Spin-only groups and what they impose on bands without spin-orbit coupling

Note 1. On "switch off spin-orbit coupling": what is being assumed.

The premise is a one-electron Hamiltonian for a periodic crystal,

H = p²/(2mₑ) + V(r) + B(r)·σ.

V is a real local potential. B is a real exchange field with the dimension of energy, and σ = (σx, σy, σz) are the Pauli matrices. No vector potential and no term that couples σ to p or r by spin-orbit interaction is present. The electron charge is −e with e > 0. "Order" below means the set of directions taken by B(r): collinear if all B(r) lie on one line, coplanar if they lie in one plane through the origin but not on one line, noncoplanar if they span three dimensions.

Note 2. On "the spin-only group": where its elements come from.

A spin-only operation leaves every position r where it is. It is either a spin rotation U or a product TU with time reversal T = −iσy K, where K is complex conjugation. The first two terms of H are unchanged by both kinds, since p² and V are even under T and free of spin. The exchange term changes as follows:

U (B·σ) U⁻¹ = (RB)·σ, T (B·σ) T⁻¹ = −B·σ.

Here R is the proper rotation that belongs to U. So each operation acts on B through an orthogonal matrix O. For U it is O = R with determinant +1; for TU it is O = −R with determinant −1. Unitary operations therefore match proper matrices and antiunitary operations match improper ones. H is invariant precisely when OB(r) = B(r) for all r, that is, when O fixes every vector in the span of the field. The dimension of the span settles the group:

• Dimension 3 (noncoplanar): O = 1. No antiunitary element remains.
• Dimension 2 (coplanar, unit normal n): O may send n to n or to −n. The group is {1, Mₙ}, where Mₙ is the mirror that reverses n.
• Dimension 1 (collinear, axis z): O acts on the plane normal to z as any element of O(2). The group holds all rotations about z and all mirrors Mₙ with n ⊥ z.

A half-turn C₂ₙ keeps n and reverses the plane normal to it, so Mₙ = −C₂ₙ. Hence every antiunitary spin-only element of a collinear or coplanar magnet has the form

A = T Uₙ, Uₙ = exp(−iπ n·σ/2) = −i n·σ,

up to a sign, because U and −U belong to the same rotation.

Note 3. On "its square is +1": two minus signs meet.

Since (n·σ)² = 1, a half-turn of spin ½ has Uₙ² = −1. This is the sign that distinguishes the double group. Time reversal also has T² = −1. The two commute: T turns i into −i and σ into −σ, so T(−i n·σ)T⁻¹ = −i n·σ. Therefore

A² = T² Uₙ² = (−1)(−1) = +1.

The overall sign left open in Note 2 cancels in the square.

The consequence concerns degeneracy. An antiunitary operator obeys ⟨Au|Av⟩ = ⟨v|u⟩. Put v = Au, which gives ⟨Au|A²u⟩ = ⟨Au|u⟩. If A² were −1, this would force ⟨Au|u⟩ = 0 and so a second, orthogonal state of the same energy wherever A keeps k. With A² = +1 it reads ⟨Au|u⟩ = ⟨Au|u⟩ and forces nothing. A therefore gives no Kramers pairs.

Note 4. On "hence E(k) = E(−k)": the step through the Bloch Hamiltonian.

On lattice-periodic spinors define

H(k) = e^(−ik·r) H e^(ik·r) = (p + ħk)²/(2mₑ) + V + B·σ,
v(k) = (1/ħ) ∂H(k)/∂k = (p + ħk)/mₑ.

A commutes with H and r and reverses i and p. So

A H(k) A⁻¹ = e^(ik·r) H e^(−ik·r) = H(−k),
A v(k) A⁻¹ = (−p + ħk)/mₑ = −v(−k).

If H(k)u = Eu, then H(−k)Au = E Au. As A is invertible, the levels at k and −k agree with their multiplicities: Eₙ(−k) = Eₙ(k). No spatial inversion was used. With Pₙ(k) the projector on the whole eigenspace of level n, the same argument gives A Pₙ(k) A⁻¹ = Pₙ(−k).

Note 5. On "in-plane spin is even, normal spin is odd".

From the action of Mₙ,

A (n·σ) A⁻¹ = −n·σ, A (e·σ) A⁻¹ = +e·σ for every e ⊥ n.

One more tool is needed. If the states eᵢ form an orthonormal basis, so do the states Aeᵢ, and ⟨Aeᵢ|AXeᵢ⟩ = ⟨eᵢ|Xeᵢ⟩*. Summation gives the trace rule

Tr(A X A⁻¹) = (Tr X)*.

Let Sₙ(k) = Tr[Pₙ(k) σ] be the spin of level n in units of ħ/2, summed over its eigenspace. It is real. Apply the trace rule to X = Pₙ(k) e·σ and to X = Pₙ(k) n·σ:

e·Sₙ(−k) = e·Sₙ(k), n·Sₙ(−k) = −n·Sₙ(k).

(The index n counts levels; the vector n is the normal.) In a coplanar magnet the normal spin thus cancels between k and −k.

In a collinear magnet the rotations about z add a constraint. They commute with H(k), so the components of Sₙ normal to z vanish. The axis z is perpendicular to n, so the component along z is even. Because σz commutes with both H and A, the relation holds for each spin s = ±1 separately: E_s(−k) = E_s(k).

Note 6. On "the Berry curvature is odd": a form that survives degeneracy.

Define, for two levels n and m at the same k,

Fₙₘ(k) = Im Tr[Pₙ vx Pₘ vy].

Complex conjugation reverses the order of the factors, and cyclic permutation then gives Fₘₙ = −Fₙₘ. For a nondegenerate band, with Berry connection 𝒜 = i⟨u|∂u/∂k⟩ and curvature Ω = ∇ₖ × 𝒜, first-order perturbation of u in k gives

Ωₙ,z(k) = −2ħ² Σ_(m≠n) Fₙₘ(k)/(Eₙ − Eₘ)².

Under A each projector goes to its partner at −k. The two velocities contribute two minus signs, which cancel, and the trace rule conjugates the result. Hence

Fₙₘ(−k) = −Fₙₘ(k), and so Ωₙ,z(−k) = −Ωₙ,z(k).

The axes x and y are arbitrary, so all components of Ω are odd.

Note 7. On "so the anomalous Hall effect vanishes": the missing response formula.

The quantity meant is the intrinsic, interband response of the clean crystal at zero external magnetic field. A static field E_y adds the energy H′ = eE_y y. The stationary density matrix obeys [H, δρ] + [H′, ρ] = 0, which gives

δρₘₙ = (fₙ − fₘ) H′ₘₙ/(Eₙ − Eₘ).

Here f is the Fermi function of the energy. From v_y = (i/ħ)[H, y] one has yₘₙ = iħ(v_y)ₘₙ/(Eₙ − Eₘ). Insert this in j_x = −e Tr(v_x δρ). The real part of Tr[Pₙ vx Pₘ vy] is symmetric in n and m and drops out against fₙ − fₘ. What remains is

σ_xy = e²ħ ∫ d³k/(2π)³ Σ_(n≠m) (fₙ − fₘ) Fₙₘ(k)/(Eₙ − Eₘ)².

By Note 4 the energies and Fermi factors are even in k; by Note 6 F is odd. The contributions of k and −k cancel, and σ_xy = 0. If levels touch, add η² > 0 to each denominator. The cancellation holds for every η and therefore in the limit η → 0.

Note 8. On "a Hall effect needs noncoplanar order": necessary, not sufficient.

Notes 2 to 7 show that, under the premises of Note 1, σ_xy ≠ 0 requires noncoplanar order. The converse does not follow. Suppose a noncoplanar field satisfies B(r + τ) = −B(r) while V(r + τ) = V(r). Then T times the translation by τ is a symmetry. It sends H(k) to H(−k) and v(k) to −v(−k), so Notes 6 and 7 apply to it word for word and σ_xy = 0 again.

What noncoplanarity can undo is visible in a model cell with three sites, exchange fields B₀, B₁, B₂, no scalar site energies and real hoppings. Let h₀₁, h₁₂, h₂₀ be the Bloch sums of the hoppings, with h(−k) = h(k)*. Put L = h₀₁h₁₂h₂₀ and χ = B₀·(B₁ × B₂). Expand Tr H(k)⁶ in closed walks of six steps, each step being a hop or an exchange vertex:

• Walks without net circulation contain the hops as |h|², which is even in k.
• Walks that circle twice give L² + L*², also even.
• One circuit with five hops leaves a single Pauli matrix, whose trace is zero.
• One circuit with three hops leaves three vertices. Two on the same site multiply to a scalar, so a nonzero trace needs one vertex on each site. The trace is 2iχ for one sense and −2iχ for the other, with six starting points each.

The odd part is 12iχ(L − L*) = −24χ Im L, and

Tr H(k)⁶ − Tr H(−k)⁶ = −48 χ Im L(k).

With χ and Im L nonzero even E(k) = E(−k) fails. Coplanar order has χ = 0.

Note 9. On bcc Fe: inversion sharpens the result.

Take the ferromagnetic bcc crystal with V(−r) = V(r) and B(−r) = B(r) about an atomic site. Spatial inversion Π, acting on r alone, gives ΠH(k)Π⁻¹ = H(−k) and Πv(k)Π⁻¹ = −v(−k). The product ΠA is antiunitary and leaves H(k), v(k) and Pₙ(k) unchanged. The trace rule then gives Fₙₘ(k) = −Fₙₘ(k) = 0. The Hall integrand vanishes at each k, before any integration.

Note 10. Numbers for collinear bcc Fe with the coupling switched off.

Use a model with two orbitals, xz and yz, on the bcc lattice with cubic edge a. All its energies are assumed: nearest-neighbour hopping t₀ = 0.1 eV within an orbital; nearest-neighbour hopping t₁ = 0.05 eV between orbitals, multiplied by the sign of xy for the bond; second-neighbour hopping ±t₃/2 with t₃ = 0.2 eV, positive for xz along x and for yz along y, negative for the exchanged pairs; exchange splitting Δ = 2 eV. Write q = ka, cᵢ = cos(qᵢ/2), sᵢ = sin(qᵢ/2). With τ the Pauli matrices of the orbital pair and s = +1 for majority spin,

h_s = 8t₀c₁c₂c₃ − sΔ/2 + d₁τx + d₃τz,
d₁ = −8t₁s₁s₂c₃, d₃ = t₃(cos q₁ − cos q₂).

At q = (1, 2, 0.5) the lower majority level is −0.880 eV and the lower minority level 1.12 eV. At −q both are the same. Since h_s is real, the curvature is zero.

As a control, restore a coupling sλτy with an assumed λ = 0.05 eV. The lower band of spin s then has

Ω_z = 4sλt₁t₃ c₁c₂c₃ (s₁² + s₂²) a²/(d₁² + λ² + d₃²)^(3/2).

For majority spin this is 0.0538 a² at q and, being even, the same at −q: the pair no longer cancels. Setting λ = 0 returns zero.

The plot below shows Ω_z of the lower band of each spin against λ, at the fixed point q = (1, 2, 0.5) with t₁ = 0.05 eV and t₃ = 0.2 eV. Both curves start from zero at λ = 0 and have opposite signs once the coupling is on. Their magnitude is largest near λ = 0.17 eV and falls again for stronger coupling.

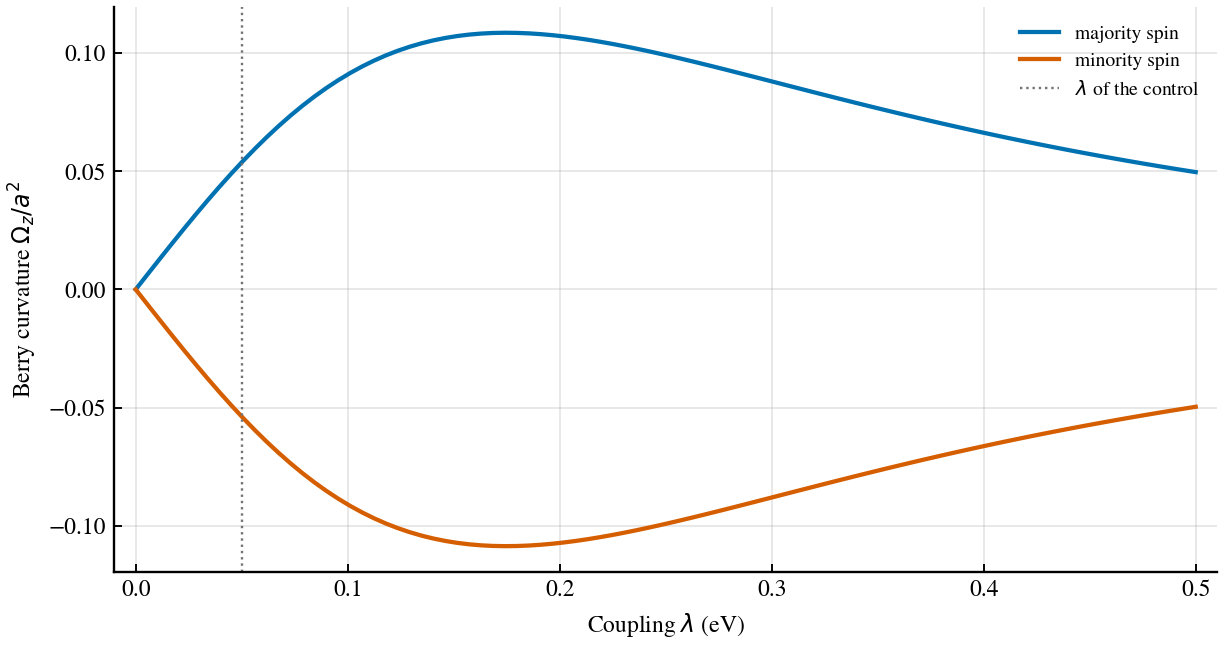

The spin moment behaves in the opposite way. Assign to the coupling-free state the compiled value for bcc Fe, 2.13 μB per atom (M. Ekholm 2018). Spin along the axis is even in k, so two halves of the Brillouin zone exchanged by k → −k contribute 1.065 μB per atom each. The halves add up to the full moment, while the intrinsic anomalous Hall conductivity is zero.